\section*{Langevin and Fokker--Planck equations for reaction counts}

The state of a reacting system is the vector $\mathbf x$ of its particle numbers. An event of type $j$ changes it by $\boldsymbol\nu_j$ and has the propensity $a_j(\mathbf x)$: given $\mathbf x$, the probability of one such event in a short time $dt$ is $a_j\,dt$. The process is Markovian, so its probabilities obey the master equation built from these propensities. Wiener increments $dW_j$ are independent, with mean zero and variance $dt$, and stochastic differential equations are read in the It\^o sense.

At each line marked \textbf{Predict}, cover what follows and write down your own answer first.

\subsection*{Problem 1: from counts to a Gaussian step}

During a time $\tau$ the propensities keep the values $a_j(\mathbf x)$ that they had at its start. How does $\mathbf x$ change if every $a_j\tau\gg1$?

\paragraph{Solution.} With constant propensities, the numbers $K_j$ of events are independent Poisson variables. Each has mean and variance $\lambda_j=a_j\tau$, and the state moves by $\sum_j\boldsymbol\nu_jK_j$.

\textbf{Predict:} what distribution does $(K-\lambda)/\sqrt\lambda$ approach when $\lambda$ grows?

Set $u=\lambda^{-1/2}$. The Poisson law gives the cumulant generating function
\begin{equation}
\ln\left\langle e^{su(K-\lambda)}\right\rangle=\frac{e^{su}-1-su}{u^2}\;\longrightarrow\;\frac{s^2}{2}\qquad(u\to0).
\label{eq:cgf}
\end{equation}
The limit belongs to a standard normal variable. The next term, $us^3/6$, shows that the skewness at finite $\lambda$ is $\lambda^{-1/2}$. Replacing $K_j$ by $\lambda_j+\sqrt{\lambda_j}\,\mathcal N_j$, with independent standard normal $\mathcal N_j$, gives
\begin{equation}
\mathbf x(t+\tau)=\mathbf x(t)+\sum_j\boldsymbol\nu_ja_j\tau+\sum_j\boldsymbol\nu_j\sqrt{a_j\tau}\,\mathcal N_j .
\label{eq:step}
\end{equation}
A stochastic differential equation with coefficients frozen at the start of the step has increments with this same law. It is the chemical Langevin equation,
\begin{equation}
d\mathbf X=\sum_j\boldsymbol\nu_ja_j(\mathbf X)\,dt+\sum_j\boldsymbol\nu_j\sqrt{a_j(\mathbf X)}\,dW_j .
\label{eq:cle}
\end{equation}
Evaluating the coefficients at the start of each step is the It\^o rule. Two premises were used: many events of each type in $\tau$, and nearly constant propensities during $\tau$.

\subsection*{Problem 2: the equation for the density}

Find the Fokker--Planck equation that belongs to \eqref{eq:cle}, and compare it with the master equation.

\paragraph{Solution.} Take a smooth test function $f$. It\^o's formula keeps second derivatives because $dW_j^2$ contributes $dt$. Averaging gives $d\langle f\rangle/dt=\langle\mathcal L_{\rm L}f\rangle$ with
\begin{equation}
\mathcal L_{\rm L}f=\sum_ja_j\left[\boldsymbol\nu_j\cdot\nabla f+\tfrac12(\boldsymbol\nu_j\cdot\nabla)^2f\right].
\label{eq:genL}
\end{equation}
Integration by parts, with vanishing boundary terms, moves the derivatives onto the density $p(\mathbf x,t)$:
\begin{equation}
\frac{\partial p}{\partial t}=-\sum_i\frac{\partial(A_ip)}{\partial x_i}+\frac12\sum_{i,k}\frac{\partial^2(D_{ik}p)}{\partial x_i\partial x_k},
\label{eq:fpe}
\end{equation}
\begin{equation}
\mathbf A=\sum_j\boldsymbol\nu_ja_j,\qquad \mathsf D=\sum_j\boldsymbol\nu_j\boldsymbol\nu_j^{\rm T}a_j .
\label{eq:AD}
\end{equation}
In this convention the factor $\tfrac12$ stands in \eqref{eq:fpe} and not in $\mathsf D$. For the master equation, the corresponding operator is
\begin{equation}
\mathcal L_{\rm M}f=\sum_ja_j\left[f(\mathbf x+\boldsymbol\nu_j)-f(\mathbf x)\right].
\label{eq:genM}
\end{equation}

\textbf{Predict:} for which polynomials $f$ do the two operators agree, whatever the propensities?

Expression \eqref{eq:genL} is the Taylor expansion of \eqref{eq:genM} cut after second order. The operators therefore agree for every polynomial of degree two or less. For $f=x^3$ in one dimension they differ by $\sum_ja_j\nu_j^3$.

\subsection*{Problem 3: the first two moments}

Let every $a_j$ be linear in $\mathbf x$, a constant term included. Show that \eqref{eq:cle} gives the means and second moments of the master equation. Assume equal initial moments, a Langevin solution that exists with finite second moments, and no boundary terms.

\paragraph{Solution.} Insert $f=x_i$ and $f=x_ix_k$ in either operator:
\begin{equation}
\frac{d\langle x_i\rangle}{dt}=\langle A_i\rangle,\qquad
\frac{d\langle x_ix_k\rangle}{dt}=\langle A_ix_k+x_iA_k+D_{ik}\rangle .
\label{eq:moments}
\end{equation}

\textbf{Predict:} what does linearity do to the right-hand sides?

Both $\mathbf A$ and $\mathsf D$ are now linear, so no moment above the second appears. The two descriptions obey one closed set of linear differential equations with the same initial values, and hence have the same solution. With a quadratic propensity, the equations for second moments can contain third moments, and this argument no longer closes.

In one dimension write $A=-k(x-x_*)$ with $k>0$. The mean $m$ and the variance $V$ then obey
\begin{equation}
\dot m=-k(m-x_*),\qquad \frac{\dot V}{2}=\frac{D(m)}{2}-kV.
\label{eq:mV}
\end{equation}
Starting sharply at $x_*$, the mean stays there and
\begin{equation}
V(t)=\sigma^2\left(1-e^{-2kt}\right),\qquad \sigma^2=\frac{D(x_*)}{2k}.
\label{eq:V}
\end{equation}

\subsection*{Problem 4: the tails}

A number $n$ rises by one at rate $w_+(n)$ and falls by one at rate $w_-(n)$. The rates scale with a size $M$ as $w_\pm=M\omega_\pm(x)$, where $x=n/M$. Below one point $x_*$, $\omega_+>\omega_-$; above it, $\omega_+<\omega_-$. Compare the stationary tails for large $M$, with no probability flux.

\paragraph{Solution.} Zero flux in the master equation means $w_+(n)P(n)=w_-(n+1)P(n+1)$. Put $P\sim e^{-M\Phi(x)}$ and keep the leading order in $1/M$:
\begin{equation}
\Phi'(x)=\ln\frac{\omega_-}{\omega_+}.
\label{eq:phiM}
\end{equation}
Zero flux in \eqref{eq:fpe} means $Ap=\tfrac12(Dp)'$, with the prime denoting $d/dn$, $A=w_+-w_-$ and $D=w_++w_-$. Its solution is $p\propto D^{-1}\exp\left(2\int\frac{A}{D}\,dn\right)$. The leading exponent of $p\sim e^{-M\Phi_{\rm L}}$ obeys
\begin{equation}
\Phi_{\rm L}'(x)=\frac{2(\omega_--\omega_+)}{\omega_-+\omega_+}.
\label{eq:phiL}
\end{equation}

\textbf{Predict:} which tail falls faster?

Define $r=(\omega_--\omega_+)/(\omega_-+\omega_+)$, so that $|r|<1$ for positive rates. Then
\begin{equation}
\Phi'=2\,\mathrm{artanh}\,r=2r+\tfrac23r^3+\dots,\qquad \Phi_{\rm L}'=2r .
\label{eq:artanh}
\end{equation}
All omitted terms have the sign of $r$. Setting both potentials to zero at $x_*$, we get $\Phi>\Phi_{\rm L}$ on either side: to leading exponential order, the Langevin tails are too heavy.

How far out does the error matter? Near $x_*$ the two potentials share the curvature $M/\sigma^2$, where $\sigma^2$ is the variance of $n$ in the Gaussian core. With $y=n-Mx_*$ this gives $r\simeq y/(2\sigma^2)$. Integrating $\tfrac23r^3$ over $n$ yields
\begin{equation}
M(\Phi-\Phi_{\rm L})\simeq\frac{(y/2)^4}{3\,\sigma^6}.
\label{eq:quartic}
\end{equation}
Within this expansion, relative probabilities are reliable while $(y/2)^4\ll3\sigma^6$.

\subsection*{Problem 5: nitrogen on a tungsten facet, the core}

A model tungsten facet has $M=$ 1000 equivalent, independent sites. N$_2$ (mass 28 amu) is held at 300 K and 0.001 Pa. Each adsorbed molecule is assumed to stay intact and occupy one site. Further assumed parameters are a site area $\mathcal A=$ 0.1 nm$^2$, a sticking probability $S=$ 0.5 on an empty site, and a desorption rate $k_d=$ 4 s$^{-1}$ per molecule. Find the mean and spread of the occupation $n$, and test a step of $\tau=$ 0.01 s.

\paragraph{Solution.} For an ideal gas, the impingement rate per area is $p/\sqrt{2\pi mk_{\rm B}T}$. Hence
\begin{equation}
w_+=k_a(M-n),\quad w_-=k_dn,\quad k_a=\frac{S\mathcal A\,p}{\sqrt{2\pi mk_{\rm B}T}} .
\label{eq:rates}
\end{equation}
This gives $k_a=$ 1.44 s$^{-1}$. The Langevin equation is
\begin{equation}
dn=[k_a(M-n)-k_dn]\,dt+\sqrt{k_a(M-n)}\,dW_1-\sqrt{k_dn}\,dW_2 .
\label{eq:facet}
\end{equation}

\textbf{Predict:} does the noise vanish on the empty facet?

It does not: $w_+(0)=k_aM$. The path can cross to $n<0$, where $\sqrt{k_dn}$ is not real. The two independent noises can be merged into $\sqrt D\,dW$ with $D=k_aM+(k_d-k_a)n$, which leaves \eqref{eq:fpe} unchanged. Here $k_a<k_d$, and $D$ stays positive down to a negative $n$. At $D=0$ the drift of $D$ is $2k_ak_dM$, while its noise is $(k_d-k_a)\sqrt D\,dW$. Feller's criterion says that $D=0$ is not reached if
\begin{equation}
4k_ak_dM\ge(k_d-k_a)^2,
\label{eq:feller}
\end{equation}
which holds here. On this extended range the process is a square-root diffusion with finite moments, so Problem 3 applies. Values outside $0\le n\le M$ are not particle counts, but they belong to the Langevin averages.

With $k=k_a+k_d$ and $\theta=k_a/k$, the stationary moments are
\begin{equation}
\langle n\rangle=M\theta,\qquad \sigma^2=M\theta(1-\theta).
\label{eq:binom}
\end{equation}
The coverage is $\theta=$ 0.264, the mean is 264 molecules and $\sigma=$ 13.9 molecules.

At the mean, each channel has the propensity $w=k\sigma^2=$ 1060 s$^{-1}$. The step therefore holds $w\tau=$ 10.6 events per channel on average, with Poisson skewness 0.308. Freezing the propensities gives the variance $2w\tau$, whereas \eqref{eq:V} gives $\sigma^2(1-e^{-2k\tau})$. Their ratio is 1.06. Both premises of Problem 1 require
\begin{equation}
\frac1{k\sigma^2}\ll\tau\ll\frac1k ,
\label{eq:window}
\end{equation}
a window that opens when $\sigma^2\gg1$.

\subsection*{Problem 6: the same facet, far from its mean}

How well does the Langevin description give the chance of finding the facet three standard deviations below its mean, or empty?

\paragraph{Solution.} Integrating \eqref{eq:phiM} with the rates \eqref{eq:rates} gives
\begin{equation}
\Phi(x)=x\ln\frac x\theta+(1-x)\ln\frac{1-x}{1-\theta}.
\label{eq:phiMfacet}
\end{equation}
With $b=1-2\theta$ and $y=n-M\theta$, \eqref{eq:phiL} gives
\begin{equation}
M\Phi_{\rm L}=\frac{2y}{b}-\frac{4\sigma^2}{b^2}\ln\left(1+\frac{by}{2\sigma^2}\right).
\label{eq:phiLfacet}
\end{equation}

\textbf{Predict:} by how much do the exponents differ at $y=-3\sigma$, and at $n=0$?

\begin{center}
\begin{tabular}{lcc}
State & $M\Phi$ & $M\Phi_{\rm L}$\\ \hline
$y=-3\sigma$ & 4.668 & 4.658\\
$n=0$ & 307.0 & 230.5
\end{tabular}
\end{center}

At three standard deviations the difference is 0.0099. For the empty facet, independent sites give $P(0)=(1-\theta)^M$, so $M\Phi(0)=-\ln P(0)$ holds without a prefactor. The Langevin exponent makes this state too likely by a factor whose decimal logarithm is 33.2, leaving aside the prefactor of the Langevin density.

The exponents $M\Phi$ and $M\Phi_{\rm L}$ are plotted against the occupation $n$, with $M=$ 1000 sites and the coverage parameter fixed at $\theta=$ 0.264. The curves nearly coincide around the mean, including at the marked $y=-3\sigma$. Farther out the Langevin exponent lies lower on both sides, and the gap is widest towards the empty facet.

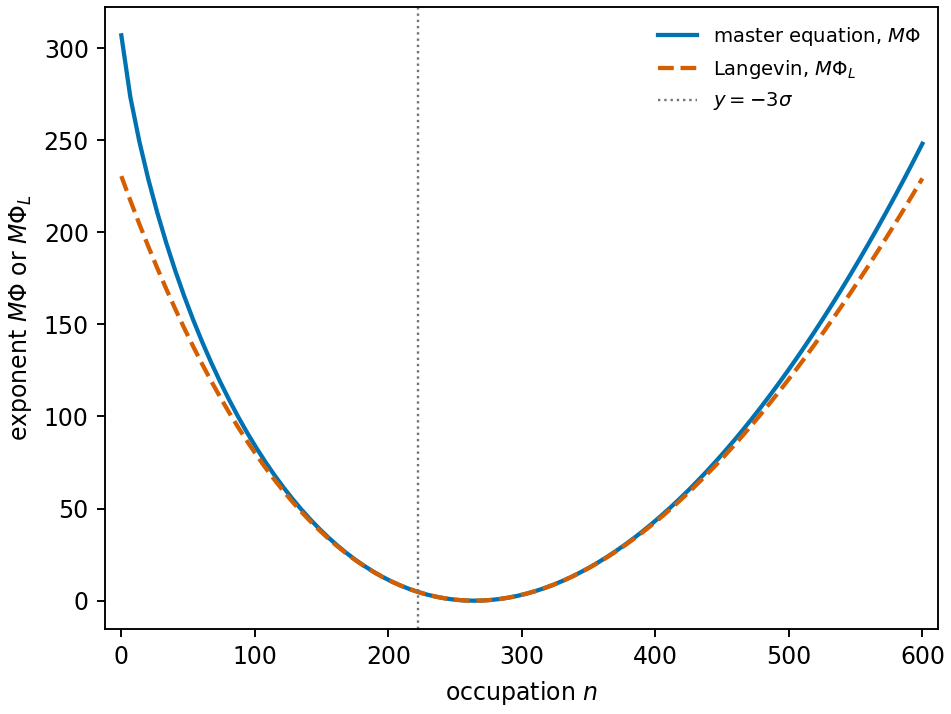

The exponents differ by one at 8.80 standard deviations below the mean; the quartic estimate \eqref{eq:quartic} places this point at 9.83. For this model facet, the Langevin equation thus reproduces the mean and variance of the master equation, while the probability of an empty facet must be taken from the master equation itself.